# Appendix A. Response of the shot-noise angle limit of an optical lever

## A.1 Premises and the limit

An optical lever turns the mechanical tilt $\theta$ of a reflector into the difference of two photocurrents. Its shot-noise limit $\theta_n$ is the one-sided amplitude spectral density of tilt, in rad/√Hz, that would produce the same difference-current noise as the random arrival of photons. The premises are these.

- The light is coherent, with constant mean power, wavelength $\lambda$, frequency $\nu=c/\lambda$ and wavenumber $k=2\pi/\lambda$. Incidence is normal and propagation is paraxial.
- The waist of a Gaussian beam lies on a flat, uniform reflector that intercepts the whole beam. At the waist radius $w$ the intensity is $\exp(-2)$ times its peak.
- A photodiode in the far field collects the whole reflected beam. It is split along a line parallel to the tilt axis, and the beam is centred on that line at $\theta=0$.
- $P$ is the total power arriving at the photodiode, so the reflectance of the coating enters through $P$. Each photon yields one electron with probability $\eta$.
- The output is the difference current, not divided by the sum. Shot noise is the sole readout noise in the model, and motion of the reflector, thermal motion included, counts as signal.

Let $x$ run along the reflector from the centre of the spot, perpendicular to the tilt axis, and let a positive tilt deflect the beam towards $+x$. The reflected field is proportional to $\exp[-(x^2+y^2)/w^2]\exp(2ik\theta x)$. The factor in $y$ drops out of all power ratios. The far-field amplitude at angle $\varphi$ is proportional to the Fourier transform

$$\int_{-\infty}^{\infty}\exp\!\left[-\frac{x^2}{w^2}-ik(\varphi-2\theta)x\right]dx=\sqrt{\pi}\,w\exp\!\left[-\frac{k^2w^2(\varphi-2\theta)^2}{4}\right].$$

Squaring and normalising gives the fraction of the power per unit angle,

$$p(\varphi)=\sqrt{\frac{2}{\pi}}\,\frac{1}{\theta_d}\exp\!\left[-\frac{2(\varphi-2\theta)^2}{\theta_d^2}\right],\qquad \theta_d=\frac{\lambda}{\pi w},\tag{A1}$$

where $\theta_d$ is the divergence half-angle. The powers $P_\pm$ on the two halves differ by the fraction

$$D=\frac{P_+-P_-}{P}=\operatorname{erf}u,\qquad u=\frac{2\sqrt2\,\theta}{\theta_d}.\tag{A2}$$

The slope is $dD/d\theta=4p(0)$. One factor of 2 arises because the beam turns by $2\theta$, the other because power leaving one half enters the other. For a centred beam the slope is $4\sqrt{2\pi}\,w/\lambda$.

Photoelectrons appear at the rate $N=\eta P/(h\nu)$ and carry the total current $I=q_eN$, where $q_e$ is the elementary charge. For coherent light the two halves count independent Poisson streams. Their Schottky spectra therefore add, and the difference current has the one-sided power spectral density $2q_eI$, however the light is shared. Dividing its square root by the current slope $I\,dD/d\theta$ gives the small-signal limit

$$\theta_n=\frac{1}{4p(0)}\sqrt{\frac{2}{N}}.\tag{A3}$$

For the centred beam this becomes

$$\boxed{\theta_n=\frac{\lambda}{4\sqrt{\pi}\,w}\sqrt{\frac{h\nu}{\eta P}}}\tag{A4}$$

Equation (A3) reduces each question of response to two others: what happens to the power density at the split, and what happens to the counting rate?

## A.2 The reference cantilever and the question

A gold-coated force-microscope cantilever is read at $\lambda$ = 850 nm, with $w$ = 5 µm, $P$ = 1 mW and the photodiode at a distance $z$ = 20 mm. The model has an assumed efficiency $\eta$ = 0.8, an assumed length $\ell$ = 200 µm and an assumed spot position $x_0$ = 175 µm from the clamp. The numerical results below belong to this model.

The divergence is 0.0541 rad and the photocurrent is 0.548 mA. The current slope is 32.3 mA/rad and the current noise is 13.3 pA/√Hz. Their quotient is the reference limit

$\theta_{n0}$ = 4.10 × 10⁻¹⁰ rad/√Hz.

A uniform Euler–Bernoulli beam under a quasi-static end load has the shape $\delta\,(3\xi^2-\xi^3)/2$, where $\delta$ is the tip deflection and $\xi$ the fractional distance from the clamp. Taking the tilt as the slope at the centre of the spot, $\xi=x_0/\ell$, gives $\theta=3\delta\,\xi(2-\xi)/(2\ell)$. The reference limit then corresponds to a tip-deflection noise of 5.55 × 10⁻¹⁴ m/√Hz, which changes in the same ratio as $\theta_n$ in every case below.

**Question.** In which direction, and by how much, does $\theta_n$ move if (a) the power is doubled, (b) the waist is doubled, (c) the wavelength is shortened to 635 nm, (d) the photodiode is moved twice as far away, (e) an insensitive strip 0.1 mm wide separates its halves, or (f) the cantilever is warmed by 10 K? Each change starts from the reference state.

## A.3 Doubling the power

*Reasoning.* The profile is unchanged and the counting rate doubles. The signal current doubles while the noise current grows by $\sqrt2$, so the limit should fall by the factor $1/\sqrt2$.

*Calculation.* Equation (A4) with $P$ = 2.0 mW gives 2.90 × 10⁻¹⁰ rad/√Hz, a fall of 29.3 %. Power and efficiency enter as the product $\eta P$. Raising the efficiency to 1 at the original power therefore multiplies the limit by 0.894, and since $\eta\le1$ no larger gain is available from the efficiency.

## A.4 Doubling the waist

*Reasoning.* A wider spot on the cantilever produces a narrower far field. Doubling $w$ halves the divergence and doubles the power density at the split, while the counting rate stays fixed. The limit should halve.

*Calculation.* With $w$ = 10 µm, still wholly on the reflector, the divergence is 0.0271 rad and the limit is 2.05 × 10⁻¹⁰ rad/√Hz. Reaching the same value through the power would take four times the reference power.

By (A2), the tilt that produces a given $D$ is proportional to $\theta_d$. The tilt range within any fixed tolerance of linearity is therefore halved as well, and the ratio of range to noise is independent of $w$.

## A.5 Shortening the wavelength

*Reasoning.* Two effects compete. At fixed waist the divergence is proportional to $\lambda$, which favours a short wavelength. At fixed power the photon rate is also proportional to $\lambda$, so the relative counting noise grows as $\lambda^{-1/2}$. The first effect has the larger exponent, and the limit should fall as $\lambda^{1/2}$. If the divergence is held fixed instead of the waist, the first effect is absent and the limit should rise.

*Calculation.* The efficiency is assumed equal at the two wavelengths. Substituting $\nu=c/\lambda$ in (A4) gives

$$\theta_n=\frac{1}{4w}\sqrt{\frac{hc\lambda}{\pi\eta P}},\qquad \frac{d\theta_n}{\theta_n}=\frac12\frac{d\lambda}{\lambda}-\frac{dw}{w}-\frac12\frac{dP}{P}-\frac12\frac{d\eta}{\eta}.\tag{A5}$$

The ratio of new to old wavelength is $r$ = 0.747, and the outcome depends on what is held fixed.

- At fixed $w$ and $P$ the factor is $r^{1/2}$, and the limit falls to 3.54 × 10⁻¹⁰ rad/√Hz.
- At fixed $w$ and $N$ the power must rise to 1.34 mW. The factor is $r$, and the limit falls to 3.06 × 10⁻¹⁰ rad/√Hz.
- At fixed $\theta_d$ and $P$ the waist shrinks to 3.74 µm. The factor is $r^{-1/2}$, and the limit rises to 4.74 × 10⁻¹⁰ rad/√Hz.

## A.6 Doubling the detector distance

*Reasoning.* The spot on the photodiode moves by $2\theta z$, so doubling $z$ doubles its motion. In the far field its radius $\theta_dz$ doubles too. The signal depends on the ratio of the two, so no change is expected.

*Calculation.* To find the residual effect, drop the far-field premise and use the Gaussian-beam radius $W=w\sqrt{1+z^2/z_R^2}$, with the Rayleigh length $z_R=\pi w^2/\lambda$. Then $D=\operatorname{erf}(2\sqrt2\,\theta z/W)$. Since $\theta_d=w/z_R$,

$$\frac{\theta_n}{\theta_{n0}}=\frac{W}{\theta_dz}=\sqrt{1+\frac{z_R^2}{z^2}}.\tag{A6}$$

Here $z_R$ = 92.4 µm. Moving the photodiode from 20 mm to 40 mm lowers the limit by the fraction 8.0 × 10⁻⁶. The right side of (A6) exceeds 1 at every finite distance, so no choice of distance improves on (A4).

## A.7 Opening a strip between the halves

*Reasoning.* Let a centred, insensitive strip of width $G$ separate the halves, with $P$ still denoting the power that arrives at the detector plane. Define $g=G/(\sqrt2\,\theta_dz)$. A narrow strip removes the fraction $2g/\sqrt\pi$ of the light, so the noise current falls by the fraction $g/\sqrt\pi$. The slope is now set by the power density at the edges of the strip. Because the profile is flat at its peak, that density changes at second order in $g$. The first-order effect wins, and discarding this light should *lower* the limit.

*Calculation.* Integrating (A1) over the two active regions gives

$$D=\tfrac12\left[\operatorname{erfc}(g-u)-\operatorname{erfc}(g+u)\right].$$

At $u=0$ the slope is multiplied by $\exp(-g^2)$ and the total current by $\operatorname{erfc}g$. Hence

$$\frac{\theta_n}{\theta_{n0}}=\exp(g^2)\sqrt{\operatorname{erfc}g}=1-\frac{g}{\sqrt\pi}+O(g^2).\tag{A7}$$

For $G$ = 0.1 mm, $g$ = 0.0653. The first-order estimate is a fall of 3.7 %, and the full expression gives 3.3 %.

Setting the derivative of (A7) to zero gives $2\sqrt\pi\,g\operatorname{erfc}g=\exp(-g^2)$, with the root $g$ = 0.433. At this minimum the strip is 0.662 mm wide, it discards 46 % of the light, and the ratio is 0.887. The ratio returns to 1 at $g$ = 0.876, where the loss of slope cancels the reduction of noise.

## A.8 Warming the cantilever

*Reasoning.* Let the cantilever be flat and the beam centred at 293 K. If coating and substrate expand differently, a uniform temperature change $\Delta T$ bends the cantilever and gives the spot a static tilt $\theta_s\propto\Delta T$. The split then lies off the peak of the profile, so $p(0)$ falls while $N$ is unchanged. The limit should rise for warming and cooling alike. By (A1), the fractional rise is $u_s^2$ to leading order, where $u_s=2\sqrt2\,\theta_s/\theta_d$, and it is therefore quadratic in $\Delta T$.

*Calculation of the bending.* Treat the cantilever as a linear elastic bilayer that bends freely and equally in both directions, with the clamp fixing its slope at the root. The substrate has an assumed thickness $t_s$ = 1 µm, an assumed biaxial modulus $M_s$ = 180 GPa and an assumed expansion coefficient $\alpha_s$ = 3 ppm/K. The gold has an assumed thickness $t_f$ = 50 nm and is assumed to be (111)-oriented, with bulk properties that stay constant over the temperature interval.

The compiled room-temperature elastic constants of gold are $C_{11}$ = 192.44 GPa, $C_{12}$ = 162.98 GPa and $C_{44}$ = 42 GPa (Blaschke). Its compiled expansion coefficient at 293 K is $\alpha_f$ = 14.2 ppm/K (Kaye and Laby).

An equibiaxial stress $\sigma$ in the (111) plane has normal components $2\sigma/3$ and shear components $-\sigma/3$ in the cube axes. Equating its elastic energy density to $\sigma^2/M_f$ gives the biaxial modulus of the film:

$$\frac{1}{M_f}=\frac{2}{3(C_{11}+2C_{12})}+\frac{1}{6C_{44}}.$$

Thus $M_f$ = 190 GPa. With strain linear through the thickness, vanishing net force and moment give the bilayer curvature

$$\kappa=\frac{6mn(1+m)}{1+4mn+6m^2n+4m^3n+m^4n^2}\,\frac{(\alpha_f-\alpha_s)\Delta T}{t_s},\tag{A8}$$

where $m=t_f/t_s$, $n=M_f/M_s$, and $\kappa>0$ means a convex gold face. For $\Delta T$ = 10 K the curvature is 30.4 m⁻¹. With $x$ directed towards the tip, the static tilt is $\theta_s=\kappa x_0$ = 0.00532 rad, so $u_s$ = 0.278.

*Calculation of the noise.* Besides tilting the beam, the curved surface multiplies the field by $\exp[ik\kappa(x^2+y^2)]$. In the Fourier transform, $1/w^2$ becomes $(1-ik\kappa w^2)/w^2$. Since $k\kappa w^2=2\kappa z_R$, the divergence in (A1) grows by a factor $b$, and (A3) gives

$$\frac{\theta_n}{\theta_{n0}}=b\exp\!\left(\frac{u_s^2}{b^2}\right),\qquad b=\sqrt{1+4\kappa^2z_R^2}.\tag{A9}$$

The limit rises by 8.0 %, against the leading-order estimate of 7.7 %. Recentring the photodiode removes the exponential and leaves a fractional rise of $b-1$ = 1.6 × 10⁻⁵.

Without recentring, the offset can reverse the answer to (b). Doubling $w$ halves the prefactor in (A4) but doubles $u_s$. With $b$ set to 1, the wider waist multiplies the limit by $\tfrac12\exp(3u_s^2)$, where $u_s$ refers to the original waist. This factor exceeds 1 when $u_s^2>\tfrac13\ln2$, which in the model means $|\Delta T|$ above 17.3 K. At $\Delta T$ = 20 K, with $b$ retained, the limit is 1.36 times $\theta_{n0}$ for the original waist and 1.72 times $\theta_{n0}$ for the doubled waist.

The plot below shows $\theta_n/\theta_{n0}$ against $\Delta T$ for $w$ = 5 µm and $w$ = 10 µm, at the reference power and wavelength and without recentring. The doubled waist halves the limit at $\Delta T=0$, but its curve climbs faster, and beyond about 17.3 K of warming (marked) or cooling it gives the noisier readout. The leading-order estimate $1+u_s^2$ follows the curve for the original waist at small $|\Delta T|$ and falls below it as the offset grows.

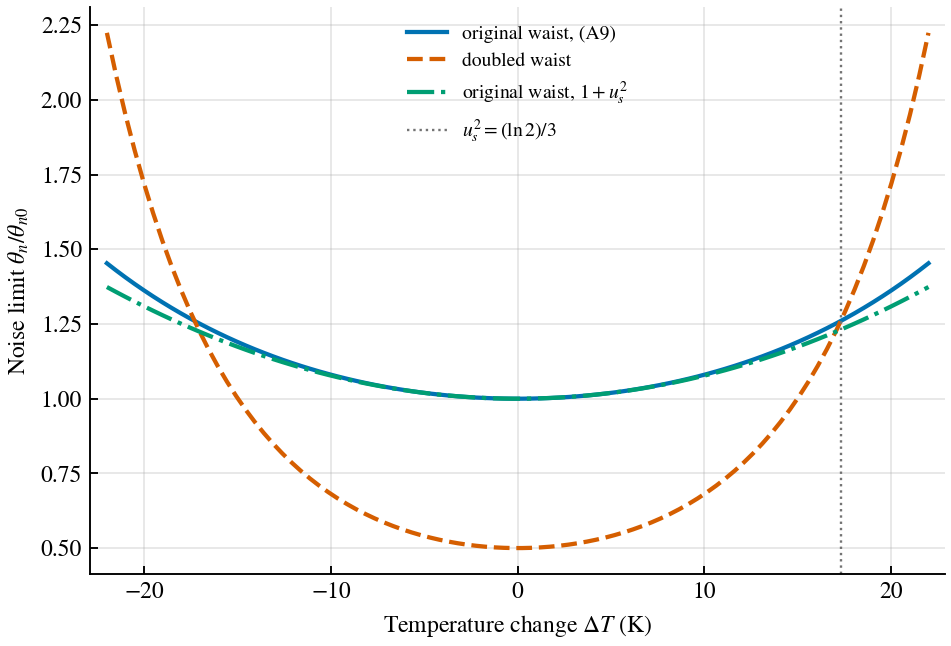

## A.9 Predicted and calculated responses

Each entry is the limit after the change divided by the limit before it, so a ratio below 1 means a quieter readout.

| Change | Prediction by reasoning | Calculated ratio |
|---|---|---|
| (a) Power doubled | falls, $1/\sqrt2$ | 0.707 |
| (b) Waist doubled | falls, $1/2$ | 0.500 |
| (c) Shorter wavelength, fixed $w$ and $P$ | falls, $r^{1/2}$ | 0.864 |
| (c) Shorter wavelength, fixed $\theta_d$ and $P$ | rises, $r^{-1/2}$ | 1.157 |
| (d) Distance doubled | unchanged, 1 | 0.999992 |
| (e) Strip of 0.1 mm | falls, $1-g/\sqrt\pi$ = 0.963 | 0.967 |
| (f) Warming by 10 K | rises, $1+u_s^2$ = 1.077 | 1.080 |